\section*{Question}

A dispersion equaliser is a lattice filter: two waveguides run side by side, and $N+1$ directional couplers alternate with $N$ delay stages. In each stage the upper arm is longer than the lower arm by the unit delay $T$. The two bar paths lead from the upper input to the upper output and from the lower input to the lower output.

\begin{enumerate}
\item[(a)] Show that the transfer matrix is unitary and find its determinant. \hfill [5]
\item[(b)] Relate the two bar responses to each other. \hfill [4]
\item[(c)] Find the sum of their group delays, and treat the frequencies at which the responses vanish. \hfill [6]
\item[(d)] Compare their dispersions, and find the response of two identical filters in cascade, one used in each bar path. \hfill [5]
\item[(e)] Evaluate the results for a five-stage silica-on-silicon equaliser. \hfill [5]
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item Fields vary as $e^{+i\omega t}$ with real $\omega$, so a delay $T$ multiplies an amplitude by $e^{-i\omega T}$. A response $H=|H|e^{i\theta}$ has the group delay $\tau=-d\theta/d\omega$.
\item The filter is linear, lossless and free of reflections, and each waveguide carries one mode of one polarisation.
\item The coupling angles $\theta_k$, the unit delay $T$ and the phase-shifter settings $\varphi_k$ do not depend on frequency.
\item The delay common to both arms, summed over the filter, is a constant $T_c$. The full response is $e^{-i\omega T_c}M$, and $M$ is the matrix treated below. Group delays are quoted without $T_c$.
\item The element $M_{jk}$ leads from input $k$ to output $j$, with 1 for the upper and 2 for the lower waveguide. The bar response $M_{11}$ is not identically zero.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Unitarity and determinant}

Coupler $k$ and delay stage $k$ have the matrices
\begin{equation}
C_k=\begin{pmatrix}\cos\theta_k & -i\sin\theta_k\\ -i\sin\theta_k & \cos\theta_k\end{pmatrix},
\qquad
D_k=\begin{pmatrix}e^{-i(\omega T+\varphi_k)} & 0\\ 0 & 1\end{pmatrix}.
\end{equation}
The light meets $C_0$ first, so
\begin{equation}
M=C_N D_N C_{N-1}D_{N-1}\cdots C_1 D_1 C_0 .
\end{equation}
In $C_k^\dagger C_k$ the diagonal elements are $\cos^2\theta_k+\sin^2\theta_k=1$. The off-diagonal elements are $-i\cos\theta_k\sin\theta_k+i\sin\theta_k\cos\theta_k=0$. Hence $C_k$ is unitary. The matrix $D_k$ is diagonal with elements of modulus 1, so it is unitary too. A product of unitary matrices is unitary:
\begin{equation}
M^\dagger M=1 .
\end{equation}
The determinants of the factors are
\begin{equation}
\det C_k=\cos^2\theta_k-(-i\sin\theta_k)^2=1,
\qquad
\det D_k=e^{-i(\omega T+\varphi_k)} .
\end{equation}
The determinant of a product is the product of the determinants. With $\Phi=\sum_{k=1}^{N}\varphi_k$,
\begin{equation}
\det M=e^{-i(N\omega T+\Phi)} .
\end{equation}

\subsection*{(b) The two bar responses}

The inverse of a $2\times2$ matrix is
\begin{equation}
M^{-1}=\frac{1}{\det M}\begin{pmatrix}M_{22} & -M_{12}\\ -M_{21} & M_{11}\end{pmatrix}.
\end{equation}
Unitarity gives $M^{-1}=M^\dagger$, and the upper left element of $M^\dagger$ is $M_{11}^*$. Equating the upper left elements yields $M_{22}/\det M=M_{11}^*$, so
\begin{equation}
M_{22}(\omega)=e^{-i(N\omega T+\Phi)}\,M_{11}^*(\omega) .
\end{equation}
The prefactor has modulus 1. Therefore
\begin{equation}
|M_{22}(\omega)|=|M_{11}(\omega)|
\end{equation}
at every real frequency.

\subsection*{(c) Sum of the group delays}

On an interval where $M_{11}\neq0$, write $M_{11}=A\,e^{i\theta_{11}}$ with $A>0$ and a smooth phase $\theta_{11}(\omega)$. The relation of part (b) becomes
\begin{equation}
M_{22}=A\,e^{i\theta_{22}},\qquad \theta_{22}=-N\omega T-\Phi-\theta_{11} .
\end{equation}
Differentiation gives
\begin{equation}
\tau_{22}=-\frac{d\theta_{22}}{d\omega}=NT+\frac{d\theta_{11}}{d\omega}=NT-\tau_{11},
\end{equation}
and hence
\begin{equation}
\boxed{\;\tau_{11}(\omega)+\tau_{22}(\omega)=NT\;}
\end{equation}
With the common delay included, the sum is $NT+2T_c$.

\emph{Zeros of the response.} The element $M_{11}$ is a polynomial in $e^{-i\omega T}$, so it is analytic in $\omega$. As it is not identically zero, its zeros are isolated. Near a real zero $\omega_0$ of order $r$,
\begin{equation}
M_{11}=(\omega-\omega_0)^r g(\omega),\qquad g(\omega_0)\neq0 .
\end{equation}
For $\omega\neq\omega_0$ the group delay is
\begin{equation}
\tau_{11}=-\operatorname{Im}\frac{M_{11}'}{M_{11}}
=-\operatorname{Im}\left(\frac{r}{\omega-\omega_0}+\frac{g'}{g}\right)
=-\operatorname{Im}\frac{g'}{g},
\end{equation}
because the first term is real. The right-hand side is continuous at $\omega_0$. At the zero itself the phase is undefined, but both group delays have finite limits there, and the limits sum to $NT$. With the delays continued in this way, the boxed result holds at every frequency.

\emph{Check for one stage.} Take $N=1$, $\varphi_1=0$, $x=\omega T$, $p=\cos\theta_0\cos\theta_1$ and $q=\sin\theta_0\sin\theta_1$. Multiplying out $C_1D_1C_0$ gives
\begin{equation}
M_{11}=p\,e^{-ix}-q,\qquad M_{22}=p-q\,e^{-ix} .
\end{equation}
The group delays follow from $-\operatorname{Im}(M_{jj}'/M_{jj})$:
\begin{equation}
\frac{\tau_{11}}{T}=\frac{p^2-pq\cos x}{p^2+q^2-2pq\cos x},
\qquad
\frac{\tau_{22}}{T}=\frac{q^2-pq\cos x}{p^2+q^2-2pq\cos x} .
\end{equation}
Their sum is 1. For $p=q\neq0$ the responses vanish at $x=0$, and both delays equal $T/2$ on either side of this zero.

\subsection*{(d) Dispersion and cascade}

Define the dispersion as $\mathcal D=d\tau/d\lambda$ with the vacuum wavelength $\lambda=2\pi c/\omega$. Since $d\omega/d\lambda=-2\pi c/\lambda^2$,
\begin{equation}
\mathcal D_{jj}=-\frac{2\pi c}{\lambda^2}\,\frac{d\tau_{jj}}{d\omega} .
\end{equation}
The sum $NT$ is constant, so its derivative vanishes:
\begin{equation}
\boxed{\;\mathcal D_{22}(\lambda)=-\mathcal D_{11}(\lambda)\;}
\end{equation}
The same holds for each higher derivative of the delay. Changing from one bar path to the other thus reverses the sign of the dispersion and keeps the magnitude response.

Now connect the upper output of one filter to the lower input of an identical second filter, and take the lower output of the second. No light enters the other inputs. Apart from the common delays, the response is the product
\begin{equation}
H=M_{22}M_{11}=e^{-i(N\omega T+\Phi)}\,|M_{11}|^2 .
\end{equation}
Its phase is linear in $\omega$, so the cascade has the constant group delay $NT$ and no dispersion. The magnitude responses do not cancel: they multiply, and the power transmission is $|H|^2=|M_{11}|^4$.

\subsection*{(e) Five-stage equaliser}

The silica-on-silicon equaliser is represented by a model with $N=5$, an assumed unit delay $T=$ 10 ps and $\varphi_k=0$. The assumed coupling angles, in radians, are

\begin{center}
\begin{tabular}{cccccc}
$\theta_0$ & $\theta_1$ & $\theta_2$ & $\theta_3$ & $\theta_4$ & $\theta_5$\\ \hline
0.5 & 0.3 & 0.4 & 0.2 & 0.3 & 0.6
\end{tabular}
\end{center}

The signal lies 12 GHz above the resonance of order 1934, where $\omega T/2\pi$ equals this integer. Its frequency is 193.412 THz, and its vacuum wavelength is 1550.02 nm. Up to a multiple of $2\pi$, the phase $\omega T$ is $x=$ 0.7540.

\emph{Polynomial form.} Put $w=e^{-ix}$. A route from the upper input to the upper output changes waveguides an even number of times, and each change contributes a factor $-i$. The coefficients in
\begin{equation}
M_{11}=\sum_{n=0}^{5}a_n w^n
\end{equation}
are therefore real. Part (b) then gives
\begin{equation}
M_{22}=w^5\sum_{n=0}^{5}a_n w^{-n}=\sum_{n=0}^{5}a_{5-n}w^n ,
\end{equation}
which has the same coefficients in reverse order. Multiplying out the matrices gives

\begin{center}
\begin{tabular}{cccccc}
$a_0$ & $a_1$ & $a_2$ & $a_3$ & $a_4$ & $a_5$\\ \hline
−0.2230 & −0.1649 & −0.2139 & −0.2675 & −0.3937 & 0.5967
\end{tabular}
\end{center}

\emph{Delay and dispersion.} Define $S_k=\sum_n n^k a_n w^n$, so that $S_0=M_{11}$ and $dS_k/dx=-iS_{k+1}$. Then
\begin{equation}
\tau_{11}=-T\operatorname{Im}\frac{-iS_1}{S_0}=T\operatorname{Re}\frac{S_1}{S_0} .
\end{equation}
A second differentiation uses $d(S_1/S_0)/dx=-i\,[S_2/S_0-(S_1/S_0)^2]$ and $\operatorname{Re}(-iy)=\operatorname{Im}y$:
\begin{equation}
\mathcal D_{11}=-\frac{2\pi cT^2}{\lambda^2}\operatorname{Im}\left[\frac{S_2}{S_0}-\left(\frac{S_1}{S_0}\right)^2\right] .
\end{equation}
The lower bar path follows from the same formulas with $a_n$ replaced by $a_{5-n}$. The results are

\begin{center}
\begin{tabular}{lccc}
Path & Power transmission & Group delay (ps) & Dispersion (ps/nm)\\ \hline
Upper bar & 0.947 & 32.0 & −277\\
Lower bar & 0.947 & 18.0 & 277\\
Cascade & 0.897 & 50 & 0
\end{tabular}
\end{center}

The two delays sum to $5T=$ 50 ps. At this frequency the upper bar path has negative dispersion and the lower bar path has positive dispersion of the same magnitude. One bar path alone supplies the equalising dispersion of this model, and the cascade of both supplies none.

How do the two bar delays share the constant sum $5T$ as the frequency changes? The plot shows $\tau_{11}$, $\tau_{22}$ and their sum over one period $1/T$ around the resonance, with $T=$ 10 ps and the coupling angles of the table held fixed. Each rise of one delay is matched by an equal fall of the other, so the sum stays flat at 50 ps; at the marked signal frequency $\tau_{11}$ rises with frequency and $\tau_{22}$ falls equally steeply.

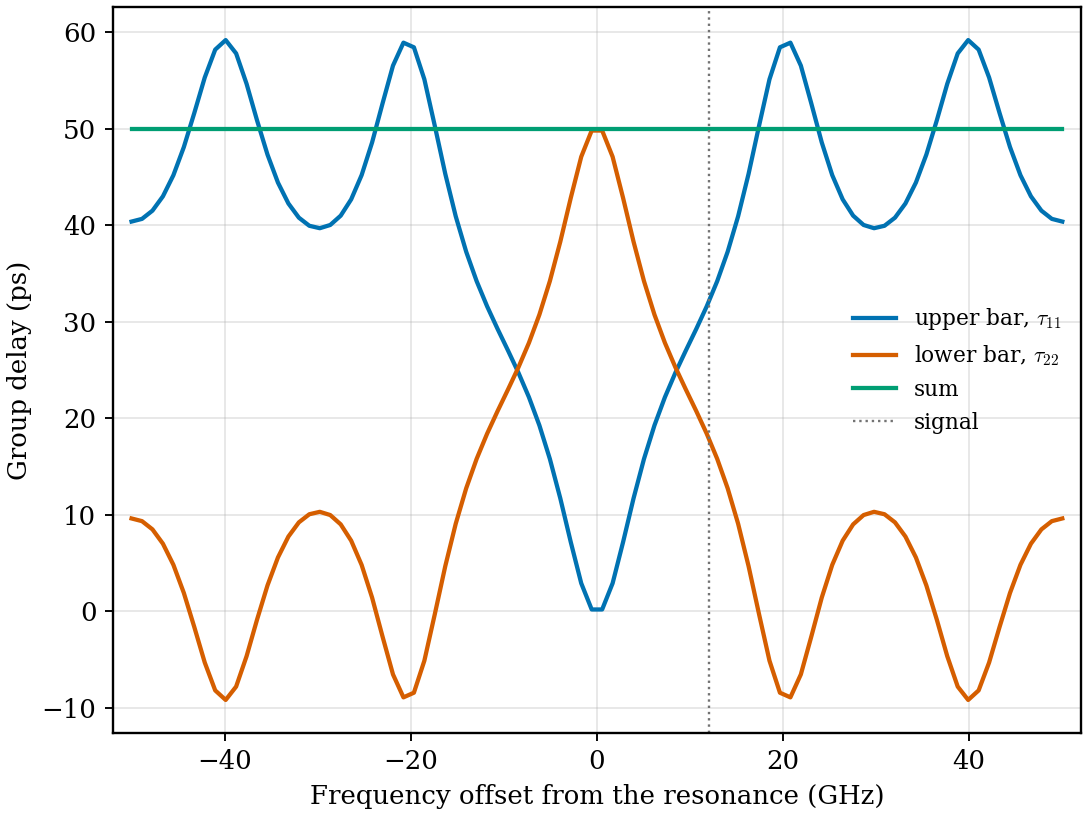

